# Three- and four-electron integrals in the B intermediate

## 1. Premises and conventions

Atomic units are used. The orbitals are real, orthonormal spatial functions, and the reference is a closed-shell determinant. The labels $i,j,j',j''$ run over its occupied orbitals, while $k,l,m,n$ denote the orbitals of the pairs on which the correlation factor acts. In $|mn\rangle$ electron 1 is in $m$ and electron 2 is in $n$.

The correlation factor $f_{12}=f(r_{12})$ is real, and $g_{12}=1/r_{12}$. The intermediate is

$$B_{kl,mn}=\langle kl|f_{12}\,Q_{12}\,(F_1+F_2)\,Q_{12}\,f_{12}|mn\rangle ,\qquad Q_{12}=(1-O_1)(1-O_2),$$

with $O=\sum_j|j\rangle\langle j|$ and $F=h+2J-K$. No commutation of $F$ with $O$ is assumed. On a two-electron function $\Psi(1,2)$ the operators act as

$$(O_1\Psi)(1,2)=\sum_j j(1)\int j(4)\,\Psi(4,2)\,d4,$$

$$(J_2\Psi)(1,2)=\Big[\sum_i\int i(3)^2 g_{23}\,d3\Big]\Psi(1,2),$$

$$(K_2\Psi)(1,2)=\sum_i i(2)\int i(3)\,g_{23}\,\Psi(1,3)\,d3 .$$

Here $d3$ stands for the volume element of electron 3, and so on.

Exchanging the names of electrons 1 and 2 gives

$$\langle kl|fQ_{12}F_1Q_{12}f|mn\rangle=\langle lk|fQ_{12}F_2Q_{12}f|nm\rangle ,$$

because $f_{12}$ and $Q_{12}$ are symmetric. The classification for $F_2$ therefore covers $F_1$ as well.

## 2. Expanding the projectors

Let $X_2$ be $J_2$ or $K_2$.

**Predict.** The product $Q_{12}X_2Q_{12}$ contains $1-O_1$ twice and $1-O_2$ twice. Which of the two pairs can be merged into one factor?

The operator $O_1$ acts on electron 1 and commutes with $X_2$. Since $(1-O_1)^2=1-O_1$, the pair for electron 1 merges. The operator $O_2$ need not commute with $X_2$, so its two factors stay on either side:

$$Q_{12}X_2Q_{12}=(1-O_1)(1-O_2)X_2(1-O_2).$$

Multiplying out gives eight terms:

$$\begin{aligned}Q_{12}X_2Q_{12}={}&X_2-O_1X_2-O_2X_2-X_2O_2\\&+O_2X_2O_2+O_1O_2X_2+O_1X_2O_2-O_1O_2X_2O_2 .\end{aligned}\tag{1}$$

**Predict.** How many electron coordinates does each term need?

The bra starts with coordinates 1 and 2. Each $O$ adds one integration, and $J$ or $K$ adds one. A term with $n_O$ projectors thus has

$$N=3+n_O \tag{2}$$

coordinates. The first term has three, the next three terms have four, and the rest have five or six. Section 5 shows that the terms with five or six coordinates split into products of smaller integrals.

## 3. The three-electron integrals

Start with $\Psi(1,2)=f_{12}\,m(1)n(2)$. The Coulomb operator multiplies by a function of electron 2, so both correlation factors keep the arguments 1 and 2:

$$\langle kl|fJ_2f|mn\rangle=\sum_i\int k(1)m(1)\,l(2)n(2)\,i(3)^2\;f_{12}^2\,g_{23}\;d1\,d2\,d3 .\tag{3}$$

**Predict.** Replace $J_2$ by $K_2$. Which arguments does the right-hand correlation factor receive?

Exchange evaluates $\Psi$ at $(1,3)$ instead of $(1,2)$. The right-hand factor becomes $f_{13}$, and $n$ moves to electron 3:

$$\langle kl|fK_2f|mn\rangle=\sum_i\int k(1)m(1)\,l(2)i(2)\,i(3)n(3)\;f_{12}\,g_{23}\,f_{13}\;d1\,d2\,d3 .\tag{4}$$

Draw each electron as a point and each two-electron factor as a line. Equation (4) is a triangle, so it is a **cyclic** integral. With $K_1$ in place of $K_2$ the names 1 and 2 are exchanged, and the triangle reads $f_{12}\,g_{13}\,f_{23}$.

## 4. The four-electron integrals with $O_1$

**Predict.** Now put $O_1$ to the left of $K_2$. Exchange has moved electron 2 to coordinate 3. Where does $O_1$ move electron 1, and which points does the right-hand $f$ then join?

First apply the exchange operator:

$$(K_2\Psi)(1,2)=\sum_i i(2)\int i(3)\,g_{23}\,f_{13}\,m(1)n(3)\,d3 .$$

The projector replaces coordinate 1 in this function by 4, multiplies by $j(4)$, integrates, and leaves $j(1)$ behind. The right-hand factor becomes $f_{34}$:

$$\langle kl|fO_1K_2f|mn\rangle=\sum_{ij}\int k(1)j(1)\,l(2)i(2)\,i(3)n(3)\,j(4)m(4)\;f_{12}\,g_{23}\,f_{34}\;d1\,d2\,d3\,d4 .\tag{5}$$

The lines form the path 1–2–3–4. This is a **chain** with $g$ in the middle.

For $O_1J_2$ electron 2 keeps its coordinate, while electron 1 again moves to 4. The right-hand factor is $f_{24}$:

$$\langle kl|fO_1J_2f|mn\rangle=\sum_{ij}\int k(1)j(1)\,l(2)n(2)\,i(3)^2\,j(4)m(4)\;f_{12}\,g_{23}\,f_{24}\;d1\,d2\,d3\,d4 .\tag{6}$$

All three lines meet at electron 2. This is a **star**.

### What can be integrated first?

Define the one-electron functions

$$[kj]_f(2)=\int k(1)j(1)f_{12}\,d1,\qquad J(2)=\sum_i\int i(3)^2g_{23}\,d3 .$$

**Predict.** In which of the integrals (4), (5) and (6) do the end points of the drawing absorb all coordinates but one?

In the star, electrons 1, 3 and 4 each touch a single line. Their integrals give one-electron functions of electron 2, and what remains is one three-dimensional integral:

$$\langle kl|fO_1J_2f|mn\rangle=\sum_j\int l(2)n(2)\,[kj]_f(2)\,[jm]_f(2)\,J(2)\,d2 .\tag{7}$$

In the chain, the end points are 1 and 4. Removing them leaves a Coulomb integral between two modified orbital products:

$$\langle kl|fO_1K_2f|mn\rangle=\sum_{ij}\int\!\!\int l(2)i(2)[kj]_f(2)\;g_{23}\;i(3)n(3)[jm]_f(3)\,d2\,d3 .\tag{8}$$

In the triangle every electron touches two lines. There is no end point, and integrating over any one electron leaves a function that depends on the coordinates of the other two.

## 5. The remaining terms

**Predict.** What changes when the single projector acts on electron 2, the same electron as $X_2$?

For $O_2J_2$, electron 2 moves to coordinate 4, and the Coulomb potential is evaluated there. The factors are $f_{12}\,f_{14}\,g_{34}$. For $O_2K_2$, the projector integrates over coordinate 4 and exchange carries the electron on to 3, so the factors are $f_{12}\,f_{13}\,g_{34}$. Both are four-electron chains with $g$ at an end. The terms $X_2O_2$ are the adjoints, so they give chains of the same shape with bra and ket orbitals exchanged.

With two or more projectors the integrals factorise. Write $X_{jj'}=\langle j|X|j'\rangle$, which is a sum of two-electron integrals. Then

$$\langle kl|fO_2X_2O_2f|mn\rangle=\sum_{jj'}X_{jj'}\int k(1)m(1)\,l(2)j(2)\,j'(4)n(4)\,f_{12}f_{14}\,d1\,d2\,d4,$$

$$\langle kl|fO_1O_2X_2f|mn\rangle=\sum_{jj'}\langle kl|f|jj'\rangle\,\langle jj'|X_2f|mn\rangle ,$$

$$\langle kl|fO_1O_2X_2O_2f|mn\rangle=\sum_{jj'j''}\langle kl|f|jj'\rangle\,X_{j'j''}\,\langle jj''|f|mn\rangle .$$

In the second line $\langle jj'|X_2f|mn\rangle$ is a three-electron integral with the factors $f_{12}g_{23}$ for $J$ and $g_{23}f_{13}$ for $K$. The term $O_1X_2O_2$ is its adjoint. The coordinate counts are $2+3$, $2+3$ and $2+2+2$, in agreement with equation (2).

| Operator between the two $f$ | Sign in (1) | $X=J$ | $X=K$ |
|---|---|---|---|
| $X_2$ | $+$ | three-electron, $f_{12}^2g_{23}$ | three-electron cycle, $f_{12}g_{23}f_{13}$ |
| $O_1X_2$ | $-$ | four-electron star, $f_{12}g_{23}f_{24}$ | four-electron chain, $f_{12}g_{23}f_{34}$ |
| $O_2X_2$ and adjoint | $-$ | four-electron chain, $f_{12}f_{14}g_{34}$ | four-electron chain, $f_{12}f_{13}g_{34}$ |
| $O_2X_2O_2$ | $+$ | three-electron times two-electron | three-electron times two-electron |
| $O_1O_2X_2$ and adjoint | $+$ | two-electron times three-electron | two-electron times three-electron |
| $O_1O_2X_2O_2$ | $-$ | product of two-electron integrals | product of two-electron integrals |

In $F_2$ the $J$ column carries the factor $2$ and the $K$ column the factor $-1$. The operator $h_2$ introduces no Coulomb line and no coordinate of its own, so its terms follow the same expansion with $N=2+n_O$.

## 6. One occupied orbital

In Li$^+$ the closed shell consists of one orbital $\phi$, and $O=|\phi\rangle\langle\phi|$. Take $k=l=m=n=\phi$ and write $\rho=\phi^2$.

**Predict.** Both $J\phi$ and $K\phi$ equal $\phi(2)\int\rho(3)g_{23}\,d3$. Which terms of (1) cancel in $J_2-K_2$?

From $J\phi=K\phi$ it follows that $(J_2-K_2)O_2=0$, and the adjoint relation is $O_2(J_2-K_2)=0$. In equation (1), every term except the first two has $X_2$ next to $O_2$. Hence

$$Q_{12}(J_2-K_2)Q_{12}=(1-O_1)(J_2-K_2).$$

Name the four surviving integrals $D$ (equation 3), $C$ (cycle), $S$ (star) and $H$ (chain with $g$ in the middle). Then

$$\Delta\equiv\langle\phi\phi|fQ_{12}(J_2-K_2)Q_{12}f|\phi\phi\rangle=D-C-S+H .\tag{9}$$

**Predict.** Can $\Delta$ be negative?

For any real $\chi$, expanding the square shows that

$$\langle\chi|J-K|\chi\rangle=\tfrac12\int\!\!\int\big[\chi(2)\phi(3)-\chi(3)\phi(2)\big]^2g_{23}\,d2\,d3\;\ge 0 .$$

Apply this to $Q_{12}f_{12}\phi\phi$ as a function of electron 2 at each fixed position of electron 1, then integrate over electron 1. The result is $\Delta\ge0$, which gives a sign check on equation (9).

## 7. Numerical illustration: a Gaussian model of Li$^+$

### The orbital

The model orbital is a single Gaussian with density $\rho(r)=(p/\pi)^{3/2}e^{-pr^2}$. The kinetic energy per electron is $3p/4$, the mean of $1/r$ is $2\sqrt{p/\pi}$, and the repulsion of the two electrons is $\sqrt{2p/\pi}$. The last value is derived below. For nuclear charge $Z$ the determinant has the energy

$$E(p)=\frac{3p}{2}-4Z\sqrt{\frac p\pi}+\sqrt{\frac{2p}{\pi}} .$$

This is a quadratic function of $\sqrt p$ with a positive leading coefficient. Its minimum lies at

$$\sqrt p=\frac{4Z-\sqrt2}{3\sqrt\pi}.$$

For $Z=3$ this gives $p=$ 3.963 $a_0^{-2}$. The correlation factor is $f_{12}=e^{-\gamma r_{12}^2}$ with the assumed exponent $\gamma=$ 1.2 $a_0^{-2}$. The numbers below belong to this model. Equation (9) applies to it because $J\phi=K\phi$ holds for any single occupied orbital.

### Two potentials and one integral

Measure lengths in $p^{-1/2}$ and set $x=\gamma/p=$ 0.3028. The density becomes $\pi^{-3/2}e^{-r^2}$, and each integral with one factor $g$ acquires a factor $\sqrt p$. Completing the square in the exponent gives

$$w(r)=\int\rho(r')\,e^{-x|\mathbf r-\mathbf r'|^2}d^3r'=(1+x)^{-3/2}\,e^{-xr^2/(1+x)} .$$

The Coulomb potential is $v(r)=\operatorname{erf}(r)/r$. It satisfies Poisson's equation $(rv)''=-4\pi r\rho$, is finite at the origin and vanishes at infinity.

Integration by parts yields, for $c\ge0$,

$$M(c)=\int\rho\,e^{-cr^2}v\,d^3r=\frac{4}{\sqrt\pi}\int_0^\infty r\,e^{-(1+c)r^2}\operatorname{erf}(r)\,dr=\frac{2}{\sqrt\pi\,(1+c)\sqrt{2+c}} .$$

The value $M(0)=\sqrt{2/\pi}$, multiplied by $\sqrt p$, is the electron repulsion used in $E(p)$. By scaling, a Gaussian charge distribution of total charge $q$ and exponent $b$ has the Coulomb integral $q^2\sqrt{2b/\pi}$ with itself, wherever its centre lies.

### The four integrals

**Predict.** Which two integrals follow from $M(c)$, and which two from the Coulomb integral of a Gaussian charge with itself?

*Integral $D$.* The average of $f_{12}^2$ over electron 1 is $w$ with $x$ replaced by $2x$. Hence $D=\sqrt p\,(1+2x)^{-3/2}M(c)$ with $c=2x/(1+2x)$.

*Star $S$.* Equation (7) becomes $\sqrt p\int\rho\,w^2v\,d^3r$. Hence $S=\sqrt p\,(1+x)^{-3}M(c)$ with $c=2x/(1+x)$.

*Chain $H$.* Equation (8) is the Coulomb integral of $\rho w$ with itself. This distribution has charge $(1+2x)^{-3/2}$ and exponent $(1+2x)/(1+x)$.

*Cycle $C$.* Fix electron 1. The distribution $\rho(2)f_{12}$ is a displaced Gaussian with charge $w(r_1)$ and exponent $1+x$. Its Coulomb integral with itself is $w(r_1)^2\sqrt{2(1+x)/\pi}$. The average over electron 1 requires

$$\int\rho\,w^2\,d^3r=\big[(1+x)(1+3x)\big]^{-3/2}.$$

Inserting these expressions gives

$$D=\sqrt{\frac{2p}{\pi}}\,\frac{1}{(1+4x)(1+3x)^{1/2}},\qquad C=\sqrt{\frac{2p}{\pi}}\,\frac{1}{(1+x)(1+3x)^{3/2}},$$

$$S=\sqrt{\frac{2p}{\pi}}\,\frac{1}{(1+x)^{3/2}(1+2x)^{1/2}(1+3x)},\qquad H=\sqrt{\frac{2p}{\pi}}\,\frac{1}{(1+x)^{1/2}(1+2x)^{5/2}} .$$

At $x=0$ the correlation factor is 1, and all four reduce to the electron repulsion $\sqrt{2p/\pi}$. Equation (9) then gives $\Delta=0$, as it must, because $Q_{12}$ annihilates $\phi\phi$.

| Integral | Factors | Value / $E_h$ |
|---|---|---|
| $D$ | $f_{12}^2g_{23}$ | 0.52003 |
| $C$, cycle | $f_{12}g_{23}f_{13}$ | 0.46250 |
| $S$, star | $f_{12}g_{23}f_{24}$ | 0.44176 |
| $H$, chain | $f_{12}g_{23}f_{34}$ | 0.42605 |

The combination in equation (9) is

$$\Delta=D-C-S+H .$$

Its value is 0.04182 $E_h$, positive as the sign check requires. The operator $J_1-K_1$ contributes the same amount by exchange of the electron names, so the sum over both electrons is $2\Delta=$ 0.08363 $E_h$.

$\Delta$ rises from zero to a single maximum and then falls, staying positive throughout, as the correlation factor becomes shorter-ranged. The curve shows equation (9) for the Gaussian model as a function of $\gamma$, with the orbital exponent held at $p=$ 3.963 $a_0^{-2}$. The value $\gamma=$ 1.2 $a_0^{-2}$ used in the table, marked by the vertical line, lies on the rising side.

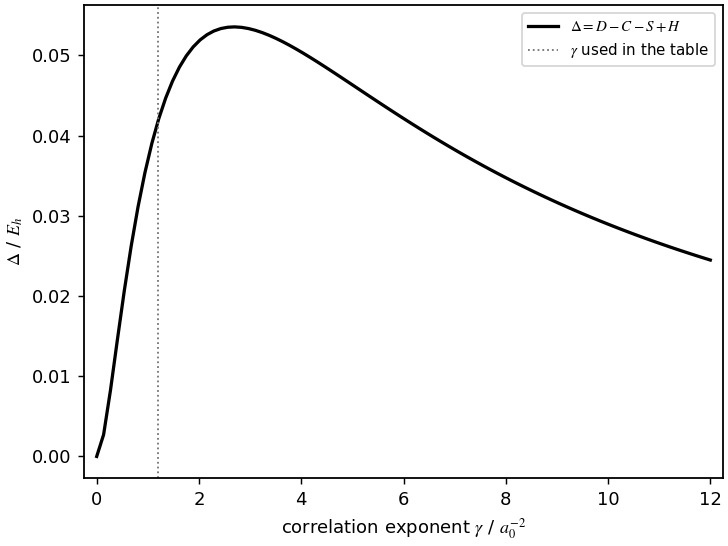

